Dear colleague,

The void volume that a Cu$_3$Sn layer can leave in the copper beneath it is bounded by the marker shift that the same atomic fluxes would produce without voids. One atom count gives both the shift and the bound.

\section*{Premises and conventions}

Let A be copper and B tin. The $x$ axis is normal to the layer and points from copper to tin. Positions are measured from the original contact plane, in a frame fixed to unreacted copper. All amounts are per unit area. I assume the following.

\begin{enumerate}
\item Every atom in the solid occupies the same volume $\Omega$, whatever its species or phase. With atomic fractions $N_A+N_B=1$, the concentrations are $C_i=N_i/\Omega$. Elastic strain and changes in the number of dissolved vacancies are left out, and lateral dimensions stay fixed.
\item Relative to the local lattice, the fluxes are $J_i=-D_i\,\partial C_i/\partial x$, with intrinsic diffusivities $D_A$ and $D_B$ that are constant in the layer.
\item Inert markers start at the contact plane and move with the lattice. The marker plane itself contains no voids.
\item The layer starts with zero thickness between pure A and pure B, and no other compound forms. Its boundary compositions are constant in time. Voids do not alter the fluxes through it.
\end{enumerate}

These premises define a model of Cu$_3$Sn on copper.

\section*{One balance for markers and voids}

Since $\partial N_B/\partial x=-\partial N_A/\partial x$, the net atomic flux through the lattice is
\begin{equation}
J_A+J_B=-\frac{D_A-D_B}{\Omega}\,\frac{\partial N_A}{\partial x}.
\label{eq:net}
\end{equation}
Consider the material between a distant plane in unreacted copper, at $x=-\ell$, and the marker plane, at $x=X(t)$. If this region contains void volume $V(t)$ per unit area, it holds $(\ell+X-V)/\Omega$ atoms. No atoms cross the distant plane. The marker plane moves with the lattice, so atoms cross it through the intrinsic fluxes alone:
\begin{equation}
\frac{1}{\Omega}\left(\frac{dX}{dt}-\frac{dV}{dt}\right)=-(J_A+J_B).
\label{eq:count}
\end{equation}
Define $v_K$ as the marker velocity for $V=0$. Equations \eqref{eq:net} and \eqref{eq:count} then give Darken's result,
\begin{equation}
v_K=(D_A-D_B)\,\frac{\partial N_A}{\partial x},
\label{eq:darken}
\end{equation}
with the gradient taken at the marker plane. Copper lies on the left, so $\partial N_A/\partial x<0$. If copper is the faster species, $v_K<0$ and the markers move towards copper.

Where lattice sites are neither created nor destroyed, each net atomic jump one way is a vacancy jump the other way. The vacancy flux relative to the lattice is therefore
\begin{equation}
J_V=-(J_A+J_B)=\frac{v_K}{\Omega}.
\label{eq:vac}
\end{equation}
It points towards the faster species' side.

In the void-free case, the flux of A through a plane at rest in the copper frame is the intrinsic flux plus the part carried by the moving lattice:
\begin{equation}
J_A+\frac{v_KN_A}{\Omega}
=-\frac{D_A-N_A(D_A-D_B)}{\Omega}\,\frac{\partial N_A}{\partial x}
=-\frac{\tilde D}{\Omega}\,\frac{\partial N_A}{\partial x}.
\end{equation}
Here the interdiffusion coefficient is
\begin{equation}
\tilde D=N_BD_A+N_AD_B.
\label{eq:inter}
\end{equation}

\section*{The bound}

Let $x_K(t)=\int_0^t v_K\,dt'$ be the void-free shift calculated from the fluxes at the marker plane. With $X(0)=V(0)=0$, integration of \eqref{eq:count} gives
\begin{equation}
X-V=x_K.
\label{eq:sum}
\end{equation}
Take $D_A>D_B$, so that $x_K=-|x_K|$. Suppose also that the copper side gains no lattice sites on balance, with empty sites inside voids included in the count. Its length then cannot increase, so $X\le0$. Equation \eqref{eq:sum} becomes
\begin{equation}
V=|x_K|-|X|\le |x_K|.
\label{eq:bound}
\end{equation}
Each vacancy that crosses the marker plane either removes a site, which moves the markers, or adds volume $\Omega$ to a void. Equality holds when the markers stay still, because every arriving vacancy has then gone into a void.

If $D_B>D_A$, count the atoms between the marker plane and a distant plane in unreacted tin. With $Y$ the change in that length and $V_B$ the void volume within it, the count gives $Y-V_B=-x_K=-|x_K|$. If the tin side gains no sites, $Y\le0$ and $V_B\le|x_K|$. In both cases the bound applies to the side of the faster species.

\section*{Growth of the compound layer}

In Cu$_3$Sn, $N_A=3/4$ up to a small composition range. Let $N_A$ fall by $\Delta N\ll1$ from the copper boundary to the tin boundary, across the thickness $w$. I work to leading order in $\Delta N$, with $D_A\Delta N$ and $D_B\Delta N$ held fixed. Changes of composition inside the layer store atoms at a rate of order $\Delta N\,(dw/dt)/\Omega$, whereas growth requires fluxes of order $(dw/dt)/\Omega$. To leading order, each flux is therefore uniform across the layer, the gradient is $-\Delta N/w$, and
\begin{equation}
\Omega J_A=\frac{D_A\Delta N}{w},\qquad
-\Omega J_B=\frac{D_B\Delta N}{w}.
\label{eq:layerflux}
\end{equation}
The vacancy flux is uniform too, so no vacancies are deposited inside the layer. For $D_A>D_B$ they are delivered to its copper boundary.

Let $L$ and $R$ be the compound thicknesses on the copper and tin sides of the markers. The compound in $L$ needs one B atom for every four atoms, and these B atoms arrive through the marker plane. The compound in $R$ needs three A atoms for every four, and these arrive through the same plane in the opposite direction. Hence
\begin{equation}
\frac14\frac{dL}{dt}=\frac{D_B\Delta N}{w},\qquad
\frac34\frac{dR}{dt}=\frac{D_A\Delta N}{w}.
\label{eq:LR}
\end{equation}
Neither thickness decreases, so the markers remain in the layer or on its boundary. Adding the two rates, with $w=L+R$, gives
\begin{equation}
w\,\frac{dw}{dt}=\frac43\,(D_A+3D_B)\,\Delta N .
\end{equation}
With $w(0)=0$, this integrates to
\begin{equation}
w^2=\frac83\,(D_A+3D_B)\,\Delta N\,t=\frac{32}{3}\,\tilde D\,\Delta N\,t,
\label{eq:growth}
\end{equation}
where \eqref{eq:inter} at $N_A=3/4$ supplies $\tilde D=(D_A+3D_B)/4$.

Since $w\propto t^{1/2}$, the velocity $v_K=-(D_A-D_B)\Delta N/w$ varies as $t^{-1/2}$. Writing $v_K=-K t^{-1/2}$ with constant $K$, the shift is
\begin{equation}
x_K=-\int_0^t K\,t'^{-1/2}\,dt'=-2K\,t^{1/2}=2v_Kt .
\label{eq:shift}
\end{equation}
The factor 2 appears because $v_K$ is the velocity at the final time, which is half the time-averaged velocity.

Substituting $v_K$ into \eqref{eq:shift} and eliminating $\Delta N\,t$ with \eqref{eq:growth} yields
\begin{equation}
x_K=-\frac{2(D_A-D_B)\Delta N\,t}{w}
=-\frac{3w}{4}\,\frac{r-1}{r+3},\qquad r=\frac{D_A}{D_B}.
\label{eq:result}
\end{equation}
For $r>1$, the void volume per unit area on the copper side therefore obeys
\begin{equation}
V\le\frac{3w}{4}\,\frac{r-1}{r+3}.
\label{eq:final}
\end{equation}

Stoichiometry provides a check. Equations \eqref{eq:LR} give $L/w=3D_B/(D_A+3D_B)$. Without voids, the copper boundary of the layer lies at
\begin{equation}
x_K-L=-\frac{3w}{4}\,\frac{D_A-D_B+4D_B}{D_A+3D_B}=-\frac{3w}{4}.
\end{equation}
The copper has thus retreated by the volume of copper contained in the layer. The right side of \eqref{eq:final} has derivative $3w/(r+3)^2>0$ with respect to $r$ and tends to $3w/4$ as $r\to\infty$. In that limit tin is immobile, and the bound equals the whole volume of copper taken up by the compound.

The measured thickness and time determine the product $\tilde D\,\Delta N$ through \eqref{eq:growth}. The void bound also requires the ratio $r$, which the thickness does not supply.

Compared with its limit of 3/4 for immobile tin, the bound on $V/w$ from \eqref{eq:final} is plotted against $r$, with the layer composition held at $N_A=3/4$. It rises from zero at $r=1$, reaches half the limit at $r=5$, and is still below the limit at the largest ratio shown.

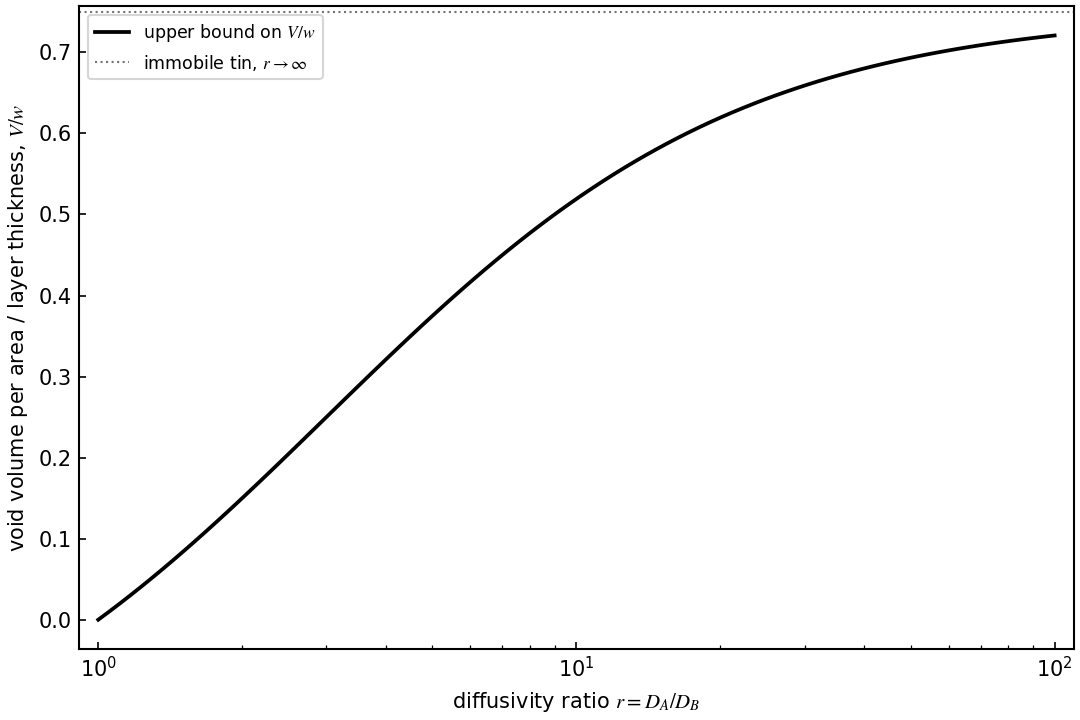

\section*{A layer aged at 150 $^\circ$C}

Take an illustrative layer that has grown to 2000 nm after 500 hours at 150 $^\circ$C. Let the model have an assumed diffusivity ratio $r=$ 4 and an assumed atomic volume $\Omega=$ 0.012 nm$^3$. Temperature enters through the thickness and the ratio.

Equation \eqref{eq:growth} gives $\tilde D\,\Delta N=$ 0.208 nm$^2$/s. Equation \eqref{eq:result} gives a void-free marker shift of 643 nm towards copper. At the end of ageing, the marker speed $|x_K|/(2t)$ is 0.179 pm/s, and the vacancy flux towards copper is 0.0149 vacancies per nm$^2$ per second.

The void volume on the copper side is therefore at most 643 nm$^3$ per nm$^2$ of interface, equivalent to a continuous gap 643 nm wide. For immobile tin, the bound would rise to 1500 nm.

If markers in this illustrative sample had moved 400 nm towards copper, \eqref{eq:bound} would assign the remaining 243 nm of equivalent thickness to voids. That is 37.8 percent of the vacancy volume delivered through the marker plane.